# Legendre representation of a Matsubara Green's function: limits and scaling

## Conventions and dimensions

**Student:** The Matsubara components of a fermionic Green's function fall off as $1/i\omega_n$. Why should a polynomial expansion converge any faster?

**Lecturer:** That fall-off comes from the jump of the antiperiodic function at $\tau=0$, and an expansion on $0<\tau<\beta$ does not cross the jump. Set $\hbar=1$ and $\beta=1/k_BT$, and measure energies from the chemical potential. Take $G(\tau)=-\langle \mathcal T c(\tau)c^\dagger(0)\rangle$ for one orbital. Its spectral function $A$ is non-negative with unit integral, and we assume that it vanishes outside a bounded interval. With $\omega_n=(2n+1)\pi/\beta$,

$$G(\tau)=-\int d\epsilon\,A(\epsilon)\frac{e^{-\epsilon\tau}}{1+e^{-\beta\epsilon}},\qquad G(i\omega_n)=\int_0^\beta d\tau\,e^{i\omega_n\tau}G(\tau).$$

Put $x=2\tau/\beta-1$. The expansion in Legendre polynomials and its inverse are

$$G(\tau)=\frac1\beta\sum_{l\ge0}\sqrt{2l+1}\,P_l(x)\,G_l,\qquad G_l=\sqrt{2l+1}\int_0^\beta d\tau\,P_l(x)\,G(\tau).$$

Our model for V₂O₃ is one half-filled band on the Bethe lattice of infinite coordination, with a local interaction $U$ and the density of states $\rho(\epsilon)=2\sqrt{D^2-\epsilon^2}/\pi D^2$ for $|\epsilon|\le D$.

**Student:** That leaves a temperature, two energies, a frequency and an index to vary.

**Lecturer:** Dimensions reduce the list. $G(\tau)$ is a pure number, so $G_l$ and $G(i\omega_n)$ are inverse energies. Hence $G_l/\beta$ is a function of $l$, $U/D$ and $b$, and frequency enters through $z$, where

$$b=\frac{\beta D}{2},\qquad z=\frac{\beta\omega_n}{2}=\frac{(2n+1)\pi}{2}.$$

## The transform and its tail

**Student:** Surely the matrix that takes me from $l$ to $n$ changes with temperature.

**Lecturer:** The factor $1/\beta$ cancels against $d\tau=\beta\,dx/2$, and $\omega_n\tau=z(1+x)$. Use $\int_{-1}^1e^{izx}P_l\,dx=2i^lj_l(z)$, with $j_l$ the spherical Bessel function, and $e^{iz}=i(-1)^n$:

$$G(i\omega_n)=\sum_lT_{nl}G_l,\qquad T_{nl}=(-1)^n\,i^{\,l+1}\sqrt{2l+1}\;j_l\!\left(\frac{(2n+1)\pi}{2}\right).\tag{1}$$

No energy scale remains. We take $n\ge0$, since negative frequencies follow by complex conjugation.

**Student:** I see no $1/i\omega_n$ in that.

**Lecturer:** Integrate by parts repeatedly, using $e^{i\omega_n\beta}=-1$. This gives $G(i\omega_n)\sim\sum_{p\ge0}c_{p+1}/(i\omega_n)^{p+1}$, with

$$c_{p+1}=(-1)^{p+1}\left[G^{(p)}(0^+)+G^{(p)}(\beta^-)\right].$$

A bounded spectrum makes $G(\tau)$ the restriction of an entire function, so its Legendre series may be differentiated term by term. For $l\ge p$, the $p$-th derivative of $P_l$ is $(l+p)!/[2^pp!(l-p)!]$ at $x=1$, and $(-1)^{l+p}$ times that at $x=-1$. The two ends add when $l+p$ is even and cancel otherwise:

$$\begin{aligned}
c_1&=-\frac2\beta\sum_{l\ \mathrm{even}}\sqrt{2l+1}\,G_l,\\
c_2&=\frac2{\beta^2}\sum_{l\ \mathrm{odd}}\sqrt{2l+1}\,l(l+1)\,G_l,\\
c_3&=-\frac1{\beta^3}\sum_{l\ \mathrm{even}}\sqrt{2l+1}\,Q_l\,G_l,
\end{aligned}\tag{2}$$

where $Q_l=(l-1)l(l+1)(l+2)$.

**Student:** Then each polynomial reaches its tail as soon as $z$ exceeds $l$.

**Lecturer:** It takes longer. For $z^2\ll l$, the power series of $j_l$ gives

$$|T_{nl}|=\sqrt{2l+1}\,\frac{z^l}{(2l+1)!!}\left[1-\frac{z^2}{2(2l+3)}+\dots\right],$$

so high orders are suppressed at low frequency. The Bessel equation $(zj_l)''=-[1-l(l+1)/z^2]\,zj_l$ places the onset of oscillation at $z^2=l(l+1)$, which is your crossover. For large $z$, integration by parts of a single polynomial gives

$$T_{nl}=\frac{i\sqrt{2l+1}}{z}\left[1-\frac{Q_l}{8z^2}+\dots\right]\quad(l\ \text{even}),$$

$$T_{nl}=-\frac{\sqrt{2l+1}\,l(l+1)}{2z^2}\left[1-\frac{(l-2)(l-1)(l+2)(l+3)}{24z^2}+\dots\right]\quad(l\ \text{odd}).$$

The leading terms take over for $z\gg l^2$. At large $l$, an oscillatory range $l\lesssim z\lesssim l^2$ therefore separates the suppressed regime from the tail.

## What a cutoff loses

**Student:** The sum for $c_1$ has a growing factor $\sqrt{2l+1}$. If I stop at some even $L$, I may spoil a delicate cancellation.

**Lecturer:** All its terms have the same sign. With $y=\beta\epsilon/2$, the kernel in $G(\tau)$ is $e^{-yx}/(2\cosh y)$. Define the modified spherical Bessel function $\mathcal I_l(y)=i^{-l}j_l(iy)$, whose power series has positive coefficients and the parity of $l$. The same Legendre integral then gives

$$G_l=(-1)^{l+1}\frac\beta2\sqrt{2l+1}\int d\epsilon\,A(\epsilon)\frac{\mathcal I_l(y)}{\cosh y}.$$

Each even $l$ thus contributes to $c_1$ the weight

$$w_l=-\frac2\beta\sqrt{2l+1}\,G_l=(2l+1)\int d\epsilon\,A(\epsilon)\frac{\mathcal I_l(y)}{\cosh y}\ge0 .$$

The recurrence $(2l+1)\mathcal I_l=y(\mathcal I_{l-1}-\mathcal I_{l+1})$, with $y\mathcal I_{-1}=\cosh y$, makes the sum telescope. The even weights up to $L$ add to $1-R_L$, where

$$R_L=\int d\epsilon\,A(\epsilon)\,r_L(y),\qquad r_L(y)=\frac{y\,\mathcal I_{L+1}(y)}{\cosh y}.\tag{3}$$

As $L\to\infty$ the remainder vanishes, and $c_1=1$.

**Student:** That controls one coefficient, not the function.

**Lecturer:** For an even spectrum it controls both. The odd $G_l$ then vanish, and $G(\tau)=-\frac12\sum_{l\ \mathrm{even}}w_lP_l(x)$. Since $|P_l|\le1$, the largest truncation error on the interval is $R_L/2$, reached at the ends.

## High temperature

**Student:** Start with $U=0$, so that $A=\rho$. What happens for $b\ll1$?

**Lecturer:** Expand numerator and denominator:

$$r_L(y)=\frac{y^{L+2}}{(2L+3)!!}\,\frac{1+y^2/(4L+10)+\dots}{1+y^2/2+\dots}.$$

The even moments $m_k=\int d\epsilon\,\rho\,(\epsilon/D)^k$ obey $m_0=1$ and $m_{k+2}=m_k(k+1)/(k+4)$. Therefore

$$R_L=\frac{m_{L+2}\,b^{L+2}}{(2L+3)!!}\left[1-\frac{(L+2)(L+3)}{(2L+5)(L+6)}\,b^2+\dots\right].$$

In particular $R_0=(b^2/12)(1-b^2/5+\dots)$, so $G(\tau)$ tends to the constant $-1/2$. The coefficient of the correction lies between $1/5$ and $1/2$ for every $L$, which puts the crossover at $b$ of order one.

The numerator's series also serves at any fixed $b$ once $L\gg b^2$, provided the hyperbolic cosine is left unexpanded. The double factorial then makes $R_L$ fall faster than any exponential in $L$.

## Low temperature

**Student:** For $b\gg1$, the number of Matsubara frequencies below $D$ grows as $b$. I expect the same of $L$.

**Lecturer:** It grows as $\sqrt b$. Put $\Lambda=(L+1)(L+2)$. The function $f=y\mathcal I_{L+1}$ obeys $f''=(1+\Lambda/y^2)f$. Writing $f=\frac12e^{y+S}$ for $y>0$ gives $S''+S'^2+2S'=\Lambda/y^2$, and the solution that vanishes at infinity is

$$S=-\frac{\Lambda}{2y}-\frac{\Lambda}{4y^2}+\frac{\Lambda(\Lambda-6)}{24y^3}+\dots$$

Now $r_L=e^S/(1+e^{-2y})$. Set $y=bu$ and let $b\to\infty$ at fixed

$$s=\frac{\Lambda}{2b}=\frac{(L+1)(L+2)}{\beta D}.$$

The first term of $S$ stays finite, and the next two each contribute at order $1/b$:

$$R_L=\Phi(s)+\frac{\Psi(s)}{b}+O(b^{-2}),\tag{4}$$

$$\Phi(s)=\frac4\pi\int_0^1du\,\sqrt{1-u^2}\,e^{-s/u},$$

$$\Psi(s)=\frac4\pi\int_0^1du\,\sqrt{1-u^2}\,e^{-s/u}\left(\frac{s^2}{6u^3}-\frac{s}{2u^2}\right).$$

At leading order, a fixed error means a fixed $s$, and so $L\simeq\sqrt{s\beta D}$.

**Student:** But you cannot expand $\Phi$ in powers of $s$. The first coefficient diverges at $u=0$.

**Lecturer:** The states at the Fermi level produce a logarithm. Substituting $u=1/\cosh t$ gives

$$-\Phi'(s)=\frac4\pi\int_0^\infty dt\,\tanh^2t\;e^{-s\cosh t}=\frac4\pi\left[K_0(s)-1+O(s)\right].$$

The modified Bessel function behaves as $K_0\simeq\ln(2/s)-\gamma$, with $\gamma$ Euler's constant. Integrating from $\Phi(0)=1$,

$$\Phi(s)=1-\frac{4s}{\pi}\left(\ln\frac2s-\gamma\right)+O(s^2).$$

For large $s$ the band edge dominates. With $u=1/(1+v)$, the measure becomes $\sqrt{2v}\,(1-11v/4+\dots)\,dv$ and the exponential becomes $e^{-s}e^{-sv}$, so

$$\Phi(s)=\sqrt{\frac8\pi}\,\frac{e^{-s}}{s^{3/2}}\left[1-\frac{33}{8s}+\dots\right].$$

Between the two regimes, $\Phi$ passes through $1/2$ at $s=$ 0.220.

**Student:** That is a Gaussian in $L$, yet you found factorial decay at large $L$. They cannot both hold.

**Lecturer:** They hold in different ranges. At large $s$ the integrals are dominated by $u\simeq1$, so the relative correction in (4) tends to $s^2/6b$. It reaches one near

$$L_\times=(24\,b^3)^{1/4}.$$

The Gaussian form applies for $\sqrt b\ll L\ll L_\times$, and the factorial form for $L\gg b^2$.

## The interaction

**Student:** A gap removes the low-energy states. An insulator should then need fewer polynomials.

**Lecturer:** Low-energy states are the ones that cost least. The derivative of $r_L=f/\cosh y$ has the sign of $f'\cosh y-f\sinh y$. This combination vanishes at $y=0$ and has the derivative $\Lambda f\cosh y/y^2$, which is positive for $y>0$. So $r_L$ increases with $|y|$.

To open a gap, assume the self-energy of an isolated half-filled site, $\Sigma=U^2/(4i\omega_n)$, with the Hartree shift absorbed in the chemical potential:

$$G(i\omega_n)=\int\frac{d\epsilon\,\rho(\epsilon)}{i\omega_n-\epsilon-\Sigma}.\tag{5}$$

Each band energy splits into two poles $E_\pm=\frac12(\epsilon\pm\sqrt{\epsilon^2+U^2})$, with weights $|E_\pm|/\sqrt{\epsilon^2+U^2}$. The spectrum is even and occupies $\Delta\le|E|\le W$, where

$$\Delta=\tfrac12\left(\sqrt{D^2+U^2}-D\right),\qquad W=\Delta+D.$$

Monotonicity then gives

$$r_L(\beta\Delta/2)\le R_L\le r_L(\beta W/2).\tag{6}$$

For $\beta W\gg1$, the leading term of $S$ brings the upper bound to a tolerance $\delta$ at $\Lambda\simeq\beta W\ln(1/\delta)$.

**Student:** Bounds do not tell me where $U$ starts to matter.

**Lecturer:** The third tail coefficient does. Expanding (5) at large frequency gives $c_3=(D^2+U^2)/4$, and (2) turns this into a sum rule valid at every temperature:

$$\ell^4\equiv\sum_{l\ \mathrm{even}}w_lQ_l=2\beta^2c_3=\tfrac12\beta^2(D^2+U^2).$$

Because $Q_l\simeq l^4$ at large $l$, a large $\ell$ measures the width of the distribution $w_l$. Its limits are

$$\ell=\left(\frac{\beta D}{\sqrt2}\right)^{1/2}\left[1+\frac{U^2}{4D^2}+\dots\right]\quad(U\ll D),$$

$$\ell=\left(\frac{\beta U}{\sqrt2}\right)^{1/2}\left[1+\frac{D^2}{4U^2}+\dots\right]\quad(U\gg D).$$

The crossover lies at $U=D$, and the square-root dependence on $\beta$ holds on both sides.

## Numbers for the model

**Student:** How many polynomials does that make?

**Lecturer:** Assume $D=$ 1 eV, so that the numbers belong to the model and are not properties of V₂O₃. The thermal crossover $b=1$ lies at 5800 K. Choose $\delta=$ 0.0001; then $\Phi(s_*)=\delta$ at $s_*=$ 6.41. For $U=0$, take the smallest even $L$ with $s\ge s_*$, and compare (3) with (4) at that $L$.

| $T$ (K) | $b$ | $L$ | $L_\times$ | $R_L$ from (3) | $\Phi$ | $\Phi+\Psi/b$ |
|---|---|---|---|---|---|---|
| 1000 | 5.80 | 8 | 8.27 | 6.57 × 10⁻⁵ | 2.09 × 10⁻⁵ | 5.94 × 10⁻⁵ |
| 300 | 19.3 | 16 | 20.4 | 2.82 × 10⁻⁵ | 1.75 × 10⁻⁵ | 2.76 × 10⁻⁵ |
| 100 | 58.0 | 26 | 46.5 | 9.99 × 10⁻⁵ | 8.85 × 10⁻⁵ | 9.99 × 10⁻⁵ |
| 30 | 193 | 50 | 115 | 6.19 × 10⁻⁵ | 5.94 × 10⁻⁵ | 6.19 × 10⁻⁵ |

**Student:** Your scaling function underestimates the error in every row.

**Lecturer:** It does, and the ratio $R_L/\Phi$ falls toward one down the table as $L/L_\times$ decreases. At fixed tolerance, $L/L_\times$ scales as $b^{-1/4}$.

The limit $b\to\infty$ in (4) leaves $R_L$ a function of $s$ alone, and the figure shows the approach to it: (3) is plotted against $s$ at the four temperatures of the table, for $U=0$ and $D=$ 1 eV, with $L$ treated as continuous. On cooling, the curves close in on $\Phi(s)$, which crosses the tolerance at $s_*=$ 6.41. At large $s$ they lie above it, by a factor that grows with $s$ and with temperature.

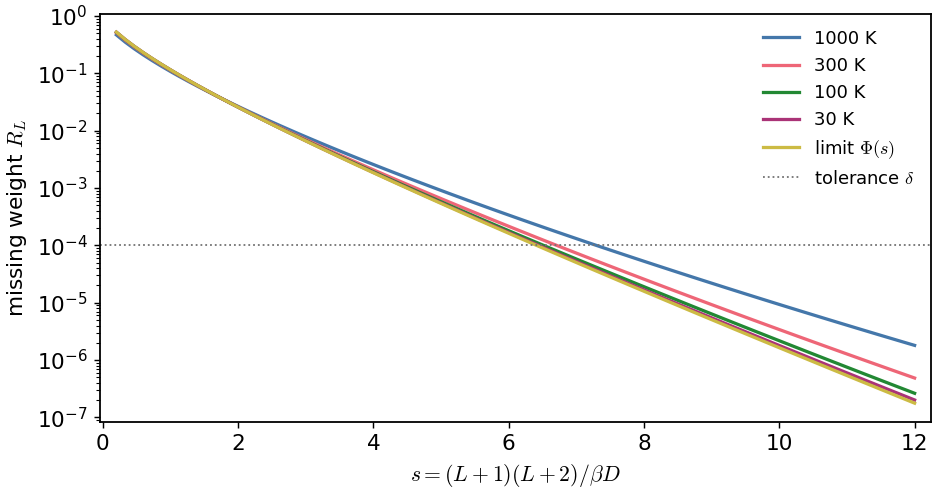

Now assume $U=$ 4 eV at 300 K, which gives $\Delta=$ 1.56 eV and $W=$ 2.56 eV. The width $\ell$ grows from 5.23 to 10.6. The previous cutoff $L=$ 16 now loses $R_L=$ 0.0223, between the bounds 0.00666 and 0.0456 of (6). The estimate $\Lambda\ge\beta W\ln(1/\delta)$ calls for $L=$ 30. There the upper bound is 5.57 × 10⁻⁵, below the tolerance.

## The order of limits

**Student:** With such a cutoff, the series should reach its tail where the Green's function does.

**Lecturer:** Its last retained term reaches its own tail later. For an even spectrum, $G(i\omega_n)=(1-c_3/\omega_n^2+\dots)/i\omega_n$, so the function crosses over at $\sqrt{c_3}$, which is 0.500 eV for $U=0$. In the row for 300 K, the last retained polynomial starts to oscillate at $2\sqrt{L(L+1)}/\beta=$ 0.853 eV. Its tail correction $Q_L/8z^2$ falls to one at $\sqrt{Q_L/2}/\beta=$ 4.95 eV. On cooling at fixed tolerance, $L^2\simeq s_*\beta D$, so this last scale tends to $s_*D/\sqrt2=$ 4.53 eV, independent of temperature.

**Student:** Can I still use the truncated series at every frequency?

**Lecturer:** For $G(i\omega_n)$ itself, integrating the bound in $\tau$ limits the error to $\beta R_L/2$ at every $n$. The self-energy involves the inverse of $G$. For the semicircle, (5) is equivalent to

$$\Sigma=i\omega_n-\frac{D^2}{4}G(i\omega_n)-\frac1{G(i\omega_n)}.$$

The truncated series behaves as $(1-R_L)/i\omega_n$ at large $n$, so the self-energy extracted from it behaves as

$$\Sigma^{[L]}\simeq-\,i\omega_n\,\frac{R_L}{1-R_L}.$$

The limits therefore do not commute. Taking $L\to\infty$ first recovers $U^2/(4i\omega_n)$, which vanishes at high frequency. Taking $n\to\infty$ at fixed $L$ gives a linear divergence, whose slope is fixed by the weight missing from $c_1$.